## An empty bin in an antimony tail

**Lecturer:** The attempt you brought is wrong, and we shall find the line where it fails. State the problem first.

**Student:** Sb is implanted into Ge at a dose $D$ of 5 × 10¹⁴ cm$^{-2}$. I want to resolve a tail concentration $C_*$ of 10¹⁷ cm$^{-3}$ in depth bins of width $\Delta x$ equal to 2 nm. Each history follows one incident ion. The histories are independent and unweighted, and each starts from the same target, so no ion meets damage left by an earlier one.

**Lecturer:** Let $C$ be the mean concentration that your trajectory model gives in a bin. Of $D$ ions incident per unit area, $C\,\Delta x$ stop there, so a history hits the bin with probability

$$q=\frac{C\,\Delta x}{D}. \tag{1}$$

### The wrong attempt

**Student:** I fix $N$ at 10000 histories. For this exercise, take the count in my tail bin to be $k=0$. I argue in four steps.

1. The estimates are $\hat q=k/N=0$ and $\hat C=D\hat q/\Delta x=0$.
2. The count is binomial, so the standard error of $\hat C$ is $\sigma=(D/\Delta x)\sqrt{q(1-q)/N}$.
3. I put $q=\hat q=0$ and obtain an uncertainty $\sigma=0$.
4. Hence my answer, the **wrong** one: $C=0\pm0$. The bin lies below $C_*$ with certainty, and 10000 histories suffice.

But nothing arrived. Why should I report anything else?

### The symptom

**Lecturer:** Apply your steps to a run with $N=1$. Every bin has $k=0$ or $k=1$, so $\hat q(1-\hat q)=0$ and every error bar vanishes. By your reasoning, one ion determines the whole profile.

**Student:** One ion is absurd. I ran thousands.

**Lecturer:** Then try a bin that really holds $C_*$. Equation (1) gives it a hit probability $q_*$ of 4.00 × 10⁻⁵, so your run expects 0.40 hits. All $N$ independent histories miss with probability

$$P_0=(1-q)^N, \tag{2}$$

which here is 67.0%. In that share of runs you declare, with certainty, that an occupied bin contains no antimony. In the others you get at least one hit, and a single hit reads as $D/(N\Delta x)$, or 2.50 × 10¹⁷ cm$^{-3}$, above the target. That is the symptom: repeated runs jump between "zero with no uncertainty" and values larger than $C_*$.

### The faulty line

**Student:** So the estimate in step 1 is biased?

**Lecturer:** No. Write $k$ as a sum of $N$ independent variables, each equal to 1 with probability $q$ and 0 otherwise. Each has mean $q$ and variance $q-q^2$, so

$$\langle k\rangle=Nq,\qquad \operatorname{Var}k=Nq(1-q). \tag{3}$$

Thus $\langle\hat C\rangle=C$, and step 2 follows too. The faulty line is step 3, which treats the estimate $\hat q=0$ as the known value of $q$.

**Student:** But I substituted into a correct formula.

**Lecturer:** That formula gives the scatter for a given $q$. At $q=0$ it says that a bin which cannot be hit stays empty. You need the reverse question answered: which values of $q$ could have left the bin empty?

### The mended derivation

**Lecturer:** Choose a risk $\alpha$ of 0.05, and reject every $q$ for which an empty bin has probability below $\alpha$. By Eq. (2), the surviving values satisfy $(1-q)^N\ge\alpha$. With Eq. (1),

$$0\le C\le C_{\mathrm u}=\frac{D}{\Delta x}\left(1-\alpha^{1/N}\right). \tag{4}$$

This is the one-sided upper limit at 95% confidence. For $N\gg\ln(1/\alpha)$, expanding the power gives $C_{\mathrm u}\approx D\ln(1/\alpha)/(N\Delta x)$. An empty bin is therefore compatible with an expected count as large as 3.00.

**Student:** Then I choose a run long enough to bring that limit down to $C_*$.

**Lecturer:** Setting $C_{\mathrm u}=C_*$ gives $N=\ln\alpha/\ln(1-q_*)$, or 7.49 × 10⁴ histories. An empty bin in such a run would bound the concentration by $C_*$. To measure a concentration, demand a relative standard error $\varepsilon$. From Eq. (3),

$$\varepsilon=\frac{\sqrt{\operatorname{Var}k}}{\langle k\rangle}=\sqrt{\frac{1-q}{Nq}}, \tag{5}$$

and so

$$\boxed{N=\frac{1-q}{q\,\varepsilon^2}\approx\frac{D}{C\,\Delta x\,\varepsilon^2}.} \tag{6}$$

The last form holds in the tail, where $q\ll1$: it overcounts by $1/\varepsilon^2$ histories, a fraction $q$ of its own value. Evaluate Eq. (6) at the concentration you want to resolve, before the run.

### The size of the error

**Student:** How far off was I, if I want $\varepsilon$ to be 10%?

**Lecturer:** Compare the two treatments.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Upper limit from the empty bin | 0 | 7.49 × 10¹⁷ cm$^{-3}$ |
| Standard error of your run for a bin at $C_*$ | 0 if the bin is empty | 1.58 × 10¹⁷ cm$^{-3}$ |
| Histories needed | 10000 | 2.50 × 10⁶ |

Your empty bin allows 7.5 times the concentration you claimed to exclude. At $C_*$ your run has a relative standard error of 158%, and it is too short by a factor of 250.

**Student:** Could I keep my run and widen the bin?

**Lecturer:** Solving Eq. (5) for $q$ gives $q=1/(1+N\varepsilon^2)$. At a mean concentration $C_*$, Eq. (1) then demands a bin 495 nm wide. To keep your 2 nm resolution, run 2.50 × 10⁶ histories, which put an expected 100 ions into a bin at $C_*$.

Equations (4) and (6) set different run lengths for bounding a concentration and for measuring it, as you see when we plot the limit $C_{\mathrm u}$ from an empty bin and the standard error $\sigma$ of a bin at $C_*$ against $N$, at your dose and bin width. At your 10000 histories both lie above $C_*$. The limit falls as $1/N$ and reaches $C_*$ at 7.49 × 10⁴ histories, but the error falls only as $1/\sqrt{N}$ and needs 2.50 × 10⁶ to reach $\varepsilon C_*$, with $\varepsilon$ at 10%.

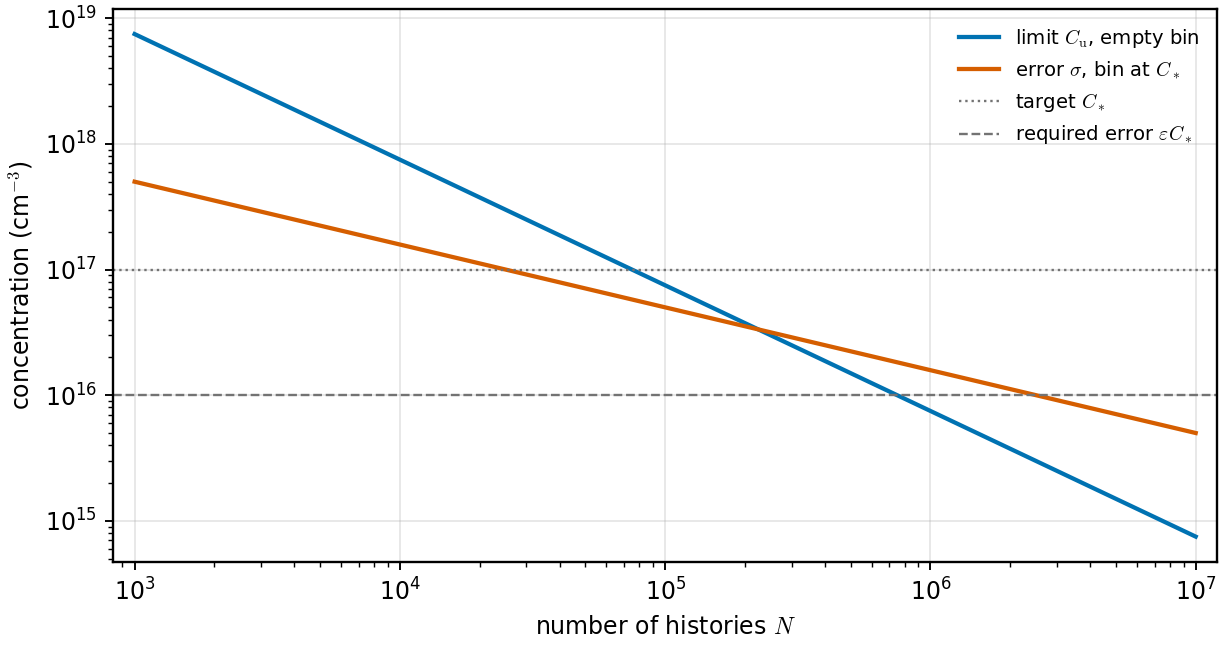

